\textbf{Question.} I model a GaAs pHEMT driver at 10 GHz as a linear two-port. Its assumed scattering parameters, referred to a real impedance of 50 $\Omega$, are
\begin{equation}
\begin{aligned}
S_{11}&=0.6\angle -150^\circ, & S_{12}&=0.05\angle 20^\circ,\\
S_{21}&=3\angle 60^\circ, & S_{22}&=0.5\angle -90^\circ.
\end{aligned}
\end{equation}
The source has an assumed reflection coefficient $\Gamma_s=0.5\angle 150^\circ$. I change the antenna's reflection coefficient from zero to $\Gamma_L=\rho e^{i\phi}$, with $\rho<1$. Does the delivered power simply drop by the factor $1-\rho^2$? What happens at $\rho=1/3$ for different phases, and at larger $\rho$?

\textbf{Answer.} A second, phase-dependent factor enters, and it can turn the loss into an increase.

\textbf{The gain.} Take a small-signal steady state without self-oscillation, with time dependence $e^{i\omega t}$. Normalize the incident waves $a_j$ and outgoing waves $b_j=\sum_k S_{jk}a_k$ so that their squared moduli are powers. With a source wave $b_s$, the terminations impose $a_1=b_s+\Gamma_s b_1$ and $a_2=\Gamma_L b_2$.

The signal-flow graph has one path from $b_s$ to $b_2$, of gain $S_{21}$. It touches all three loops, $S_{11}\Gamma_s$, $S_{22}\Gamma_L$ and $S_{12}S_{21}\Gamma_s\Gamma_L$, of which the first two do not touch each other. Mason's rule gives $b_2=S_{21}b_s/D$, where
\begin{equation}
D=(1-S_{11}\Gamma_s)(1-S_{22}\Gamma_L)-S_{12}S_{21}\Gamma_s\Gamma_L .
\end{equation}
The antenna accepts $|b_2|^2(1-|\Gamma_L|^2)$. The source's available power, delivered to a conjugate match, is $|b_s|^2/(1-|\Gamma_s|^2)$. Their ratio is the transducer gain,
\begin{equation}\label{eq:gt}
G_T=\frac{(1-|\Gamma_s|^2)\,|S_{21}|^2\,(1-|\Gamma_L|^2)}{|D|^2}.
\end{equation}

\textbf{Prediction.} Factor $D=(1-S_{11}\Gamma_s)(1-\Gamma_{\mathrm{out}}\Gamma_L)$, where
\begin{equation}
\Gamma_{\mathrm{out}}=S_{22}+\frac{S_{12}S_{21}\Gamma_s}{1-S_{11}\Gamma_s}=0.586\angle -96.7^\circ
\end{equation}
is the reflection coefficient looking back into the driver. Write $g=|\Gamma_{\mathrm{out}}|$ and define the round-trip phase $\theta=\phi+\arg\Gamma_{\mathrm{out}}$. Then
\begin{equation}\label{eq:ratio}
\frac{G_T(\Gamma_L)}{G_T(0)}=\frac{1-\rho^2}{1-2g\rho\cos\theta+g^2\rho^2}.
\end{equation}
The numerator is your reflection loss. The denominator sums the waves bouncing between antenna and driver, which reinforce at $\theta=0$. The gain rises when
\begin{equation}
\cos\theta>\frac{\rho\,(1+g^2)}{2g}.
\end{equation}
At $\rho=1/3$ this means $|\theta|<67.5^\circ$. For $\rho>2g/(1+g^2)=0.873$ every phase loses. The ratio \eqref{eq:ratio} peaks at the conjugate match, $\rho=g$ and $\theta=0$, where it equals $1/(1-g^2)$.

For the size, expand the logarithm of \eqref{eq:ratio}, using $g\rho<1$. The change in decibels is
\begin{equation}\label{eq:series}
\delta=10\log_{10}(1-\rho^2)+\frac{20}{\ln 10}\sum_{n=1}^{\infty}\frac{(g\rho)^n}{n}\cos n\theta .
\end{equation}
Truncating after $n=1$ at $\rho=1/3$ predicts $+1.19$, $-0.51$ and $-2.21$ dB for $\theta=0$, $90^\circ$ and $180^\circ$.

\textbf{Calculation.} For this model, \eqref{eq:gt} gives $G_T(0)=11.39$ dB and the following values, with the last three columns in decibels.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\rho$ & $\theta$ & $\phi$ & $10\log_{10}(1-\rho^2)$ & $\delta$ & $G_T$\\
\hline
$1/3$ & $0^\circ$ & $96.7^\circ$ & $-0.51$ & $+1.38$ & $12.77$\\
$1/3$ & $90^\circ$ & $186.7^\circ$ & $-0.51$ & $-0.67$ & $10.72$\\
$1/3$ & $180^\circ$ & $276.7^\circ$ & $-0.51$ & $-2.06$ & $9.33$\\
$0.586$ & $0^\circ$ & $96.7^\circ$ & $-1.83$ & $+1.83$ & $13.22$\\
$0.9$ & $0^\circ$ & $96.7^\circ$ & $-7.21$ & $-0.70$ & $10.69$\\
\hline
\end{tabular}
\end{center}

All signs follow the prediction, and the three estimates err by at most 0.19 dB. The fourth row is the conjugate match. The fifth lies beyond the threshold in $\rho$ and loses even at the best phase.

Only the curve for $\theta=0$ rises above zero, peaking at $+1.83$ dB at $\rho=g$ and turning into a loss beyond $\rho=0.873$. The plot shows $\delta$ against $\rho$ for three round-trip phases at fixed $g=0.586$, together with your factor $1-\rho^2$ in decibels. At $\theta=90^\circ$ and $180^\circ$, any mismatch costs more than that factor alone predicts.

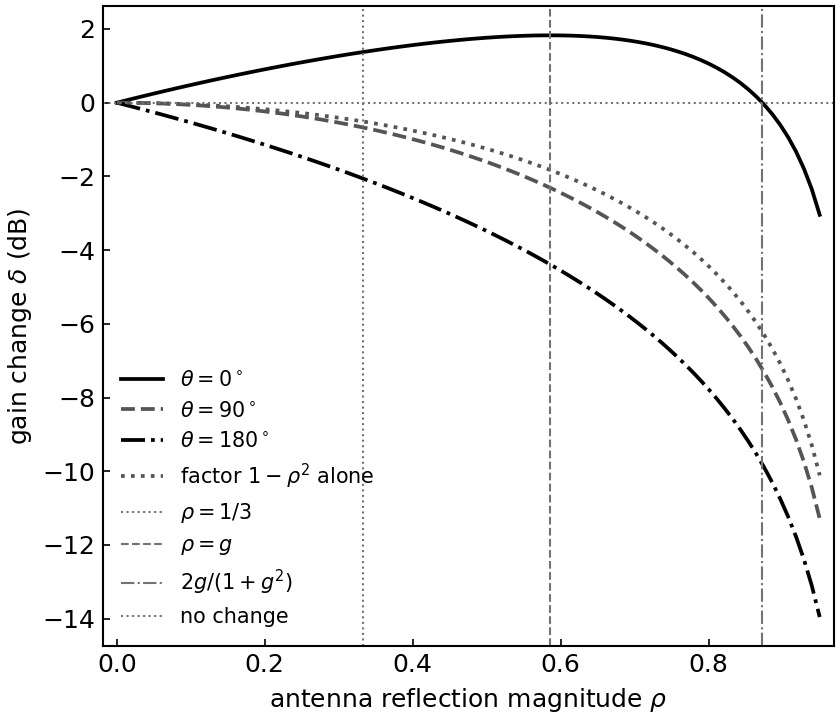

At $\rho=1/3$, turning the phase swings the gain by
\begin{equation}
20\log_{10}\frac{1+g\rho}{1-g\rho}=3.44\ \mathrm{dB}.
\end{equation}
Each cosine in \eqref{eq:series} averages to zero over a full turn, so your factor $1-\rho^2$, expressed in decibels, is the phase average of $\delta$.